# Flash point of a non-ideal alcohol–water mixture in a wafer dryer

## Problem

The sump of a wafer dryer collects a mixture of isopropanol (component 1) and water (component 2). Air at total pressure $P$ stands above the liquid. The liquid is described by a model mixture whose thermodynamic and combustion parameters are assumed, so the results belong to this model.

**Given conditions**

| Quantity | Value |
|---|---|
| Total pressure $P$ | 100 kPa |
| Sump temperature $T_s$ | 303 K |
| Mass of liquid $m$ | 10 kg |
| Mass fraction of alcohol $w$ | 20 % |
| Molecular masses $M_1$, $M_2$ | 60.1 amu, 18.02 amu |
| Reference temperature $T_0$ | 298 K |

**Assumed parameters of the model**

| Quantity | Value |
|---|---|
| Vapour pressures of the pure liquids at $T_0$: $p_1$, $p_2$ | 6 kPa, 3 kPa |
| Enthalpies of vaporization $\Delta H_1$, $\Delta H_2$ | 45 kJ/mol, 44 kJ/mol |
| Lower flammability limit of the alcohol at $T_0$, $L_1(T_0)$, as a mole fraction | 2 % |
| Flame temperature at the lower limit, $T_b$ | 1600 K |
| Van Laar parameters $A$, $B$ | 2.3, 1.1 |
| Mole fraction of oxygen in air | 21 % |

The enthalpies of vaporization and the van Laar parameters are taken as independent of temperature. The flash temperature $T_F$ is defined here as the temperature at which the saturated vapour above the liquid, mixed with air, reaches its lower flammability limit.

1. Derive the equation for $T_F$.
2. Find $T_F$ of the sump liquid and compare it with the value for an ideal solution. Is the saturated vapour at $T_s$ above the lower limit?
3. How much water must be added to raise $T_F$ to 5 K above the sump temperature?
4. By how much does the flash temperature of the diluted liquid fall if the true $\gamma_1$ is 10 % larger than the model value?

## Solution

### 1. The flash equation

**Lower limit of a mixed vapour.** Let $y_i$ be the mole fraction of fuel $i$ in the whole gas, including air and water vapour. Three premises describe the flame:

- Each fuel burns completely and releases a heat $Q_i$ per mole, independent of temperature.
- The burnt gas formed from one mole of unburnt gas has a heat capacity $C$ that is the same for all compositions considered.
- At the lower limit, the adiabatic flame temperature has the common value $T_b$.

For unburnt gas at temperature $T$, the energy balance at the limit is

$$\sum_i y_i Q_i = C\,(T_b-T).$$

A single fuel in air is at its limit when $L_i(T)\,Q_i=C(T_b-T)$. Division of the first balance by $C(T_b-T)$ gives

$$\sum_i \frac{y_i}{L_i(T)}=1,\qquad L_i(T)=L_i(T_0)\,\frac{T_b-T}{T_b-T_0}.$$

Water has $Q_2=0$ and contributes no term. The sum therefore runs over the flammable components. Water vapour still counts in the total amount of gas that defines $y_i$.

**Vapour above the liquid.** Let the vapour be an ideal gas and let the chemical potentials in the liquid be independent of pressure. With $\mu_i^*$ for the pure liquid, phase equilibrium requires

$$\mu_i^*(T)+RT\ln(x_i\gamma_i)=\mu_i^\circ(T)+RT\ln\frac{y_iP}{p^\circ}.$$

The pure liquid in equilibrium with its own vapour obeys $\mu_i^*=\mu_i^\circ+RT\ln(p_i/p^\circ)$. Subtraction gives $y_iP=x_i\gamma_i p_i(T)$. The flash equation is thus

$$\boxed{\;\sum_{i\ \text{flammable}}\frac{x_i\gamma_i\,p_i(T_F)}{P\,L_i(T_F)}=1\;}$$

For the alcohol–water mixture one term remains. With the activity $a_1=x_1\gamma_1$,

$$a_1\,p_1(T_F)=P\,L_1(T_F).$$

**Vapour pressure.** For an ideal vapour and a negligible liquid volume, the Clausius–Clapeyron equation is $\mathrm d\ln p_i/\mathrm dT=\Delta H_i/(RT^2)$. With constant $\Delta H_i$ it integrates to

$$p_i(T)=p_i(T_0)\exp\!\left[\frac{\Delta H_i}{R}\left(\frac1{T_0}-\frac1T\right)\right].$$

Between $0$ and $T_b$, $p_1$ rises with $T$ while $L_1$ falls to zero. The ratio $a_1p_1/(PL_1)$ therefore rises from zero without bound, and the flash equation has one root.

**Activity coefficients.** The van Laar model sets the excess Gibbs energy of $n_1$ and $n_2$ moles to

$$\frac{G^E}{RT}=\frac{AB\,n_1n_2}{An_1+Bn_2}.$$

Since $\ln\gamma_i$ is the derivative of this expression with respect to $n_i$,

$$\ln\gamma_1=A\left(\frac{Bx_2}{D}\right)^2,\qquad \ln\gamma_2=B\left(\frac{Ax_1}{D}\right)^2,\qquad D=Ax_1+Bx_2 .$$

**One liquid phase.** The derivation presupposes a homogeneous liquid. Differentiation of $\ln a_1=\ln x_1+\ln\gamma_1$ gives

$$\frac{\mathrm d\ln a_1}{\mathrm dx_1}=\frac{1-S}{x_1},\qquad S=\frac{2A^2B^2x_1x_2}{D^3}.$$

The condition $\mathrm dS/\mathrm dx_1=0$ reduces to $B-2Ax_1+(A-B)x_1^2=0$. Its root between 0 and 1 is

$$x_1=\frac{A-\sqrt{A^2-AB+B^2}}{A-B},$$

which equals 0.256 here. The maximum of $S$ is 0.875, which is below 1. Hence $a_1$ rises with $x_1$ throughout, the Gibbs energy of mixing is convex, and the liquid does not split.

### 2. Flash temperature of the sump liquid

One kilogram of liquid contains $w\,(1\ \text{kg})/(M_1N_A)$ = 3.33 mol of alcohol and 44.4 mol of water. The composition and activity follow:

- $x_1$ = 0.0697
- $\gamma_1$ = 5.58
- $a_1=x_1\gamma_1$ = 0.389

Solving the vapour-pressure equation for the temperature turns the flash equation into

$$\frac1{T_F}=\frac1{T_0}-\frac{R}{\Delta H_1}\ln\frac{P\,L_1(T_F)}{a_1\,p_1(T_0)}.$$

The right side depends on $T_F$ through $L_1$, so the equation is iterated. With $L_1(T_0)$ inserted, the pressure ratio in the logarithm is

(100 kPa × 2 %)/(0.389 × 6 kPa) = 0.857,

and the first estimate is 295.49 K. At this temperature $L_1$ is 2.004 %. The second estimate is 295.52 K, which agrees with the numerical root of the full equation:

**$T_F$ = 295.5 K.**

As a check, the alcohol vapour pressure at $T_F$ is $p_1$ = 5.15 kPa, so $y_1=a_1p_1/P$ = 2.00 %. The energy balance for a single fuel gives $Q_1/C=(T_b-T_0)/L_1(T_0)$. The flame temperature $T_F+y_1Q_1/C$ is then 1600 K, as required at the limit.

The same equation with other activities gives the comparison values:

| Liquid | $a_1$ | $T_F$ |
|---|---|---|
| Pure alcohol | 1 | 281.2 K |
| Sump liquid, van Laar | 0.389 | 295.5 K |
| Sump liquid, ideal ($\gamma_1=1$) | 0.0697 | 325.7 K |

The ideal-solution estimate is too high by 30.2 K. The direction of this error follows from $A>0$: then $\gamma_1>1$ for every mixture containing water, and a larger activity lets the vapour reach its limit at a lower temperature.

At the sump temperature,

$$\frac{a_1p_1(T_s)}{P\,L_1(T_s)}$$

equals 1.58. The saturated vapour exceeds its lower limit, although the ideal-solution flash temperature lies above $T_s$.

The comparison of the van Laar and ideal flash temperatures is extended here to other mass fractions $w$, with $P$ fixed at 100 kPa; the horizontal line marks the sump temperature $T_s$. The two curves meet at pure alcohol and separate as water is added, with the van Laar curve always the lower one. Between their crossings with the line, the ideal solution wrongly places the flash temperature above $T_s$.

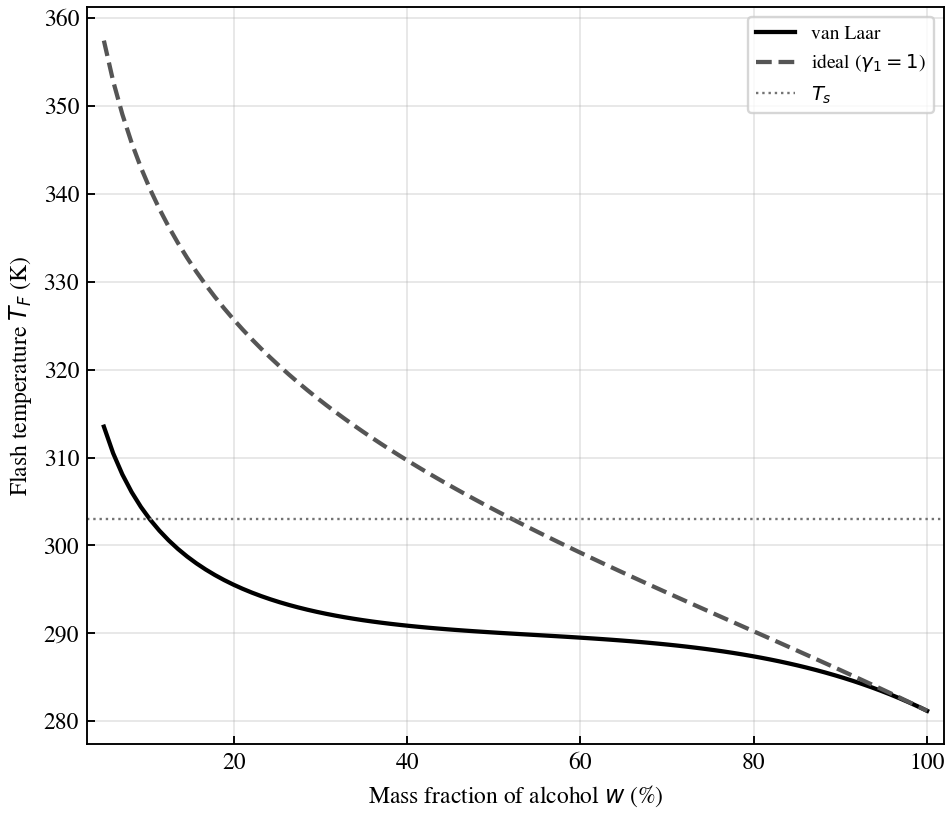

### 3. Dilution with water

The target flash temperature is $T_d$ = 303 K + 5 K = 308 K. There the model gives $p_1(T_d)$ = 10.8 kPa and $L_1(T_d)$ = 1.98 %. The required activity is

$$a_d=\frac{P\,L_1(T_d)}{p_1(T_d)},$$

which equals 0.183. The composition must satisfy

$$x_d\exp\!\left[A\left(\frac{B(1-x_d)}{Ax_d+B(1-x_d)}\right)^2\right]=a_d .$$

Because $a_1$ rises with $x_1$, this equation has one root. Numerical solution gives $x_d$ = 0.0226, with $\gamma_1$ = 8.11. Dilution raises the activity coefficient from 5.58 to 8.11 and so offsets part of the reduction in $x_1$.

The corresponding mass fraction is

$$w_d=\frac{x_dM_1}{x_dM_1+(1-x_d)M_2},$$

or 7.17 %. The mass of alcohol is conserved, $mw=(m+m_w)w_d$, so the water to be added is

$$m_w=m\left(\frac{w}{w_d}-1\right).$$

**$m_w$ = 17.9 kg of water for 10 kg of sump liquid.**

### 4. Effect of an error in the activity coefficient

The logarithm of the flash equation is $\ln a_1+\ln p_1(T_F)-\ln L_1(T_F)-\ln P=0$. Differentiation at constant $P$ gives

$$\frac{\mathrm dT_F}{\mathrm d\ln a_1}=-\left[\frac{\Delta H_1}{RT_F^2}+\frac1{T_b-T_F}\right]^{-1}.$$

At $T_d$ the magnitude of this derivative is 17.3 K. An increase of $\gamma_1$ by 10 % at fixed $x_1$ changes $\ln a_1$ by 0.0953. The linear estimate of the drop in flash temperature is 1.65 K. Solving the full flash equation with the larger activity gives a drop of

**1.64 K.**

The flash temperature becomes 306.4 K, which is still above the sump temperature.

### Check of the oxygen supply

The energy balance assumed complete combustion,

$$\mathrm{C_3H_8O}+\tfrac92\,\mathrm{O_2}\rightarrow3\,\mathrm{CO_2}+4\,\mathrm{H_2O}.$$

The gas must therefore contain at least $\tfrac92y_1$ of oxygen. Air fills the fraction $1-y_1-y_2$, where $y_2=x_2\gamma_2p_2(T_F)/P$ is the water vapour. All entries are mole fractions in percent.

| Liquid at its flash temperature | $y_1$ | $y_2$ | Oxygen present | Oxygen needed |
|---|---|---|---|---|
| Pure alcohol | 2.03 | 0 | 20.6 | 9.12 |
| Sump liquid | 2.00 | 2.45 | 20.1 | 9.02 |
| Diluted liquid | 1.98 | 5.23 | 19.5 | 8.93 |

In each case the oxygen present exceeds the oxygen needed, so the supply permits the complete combustion assumed in the flash equation.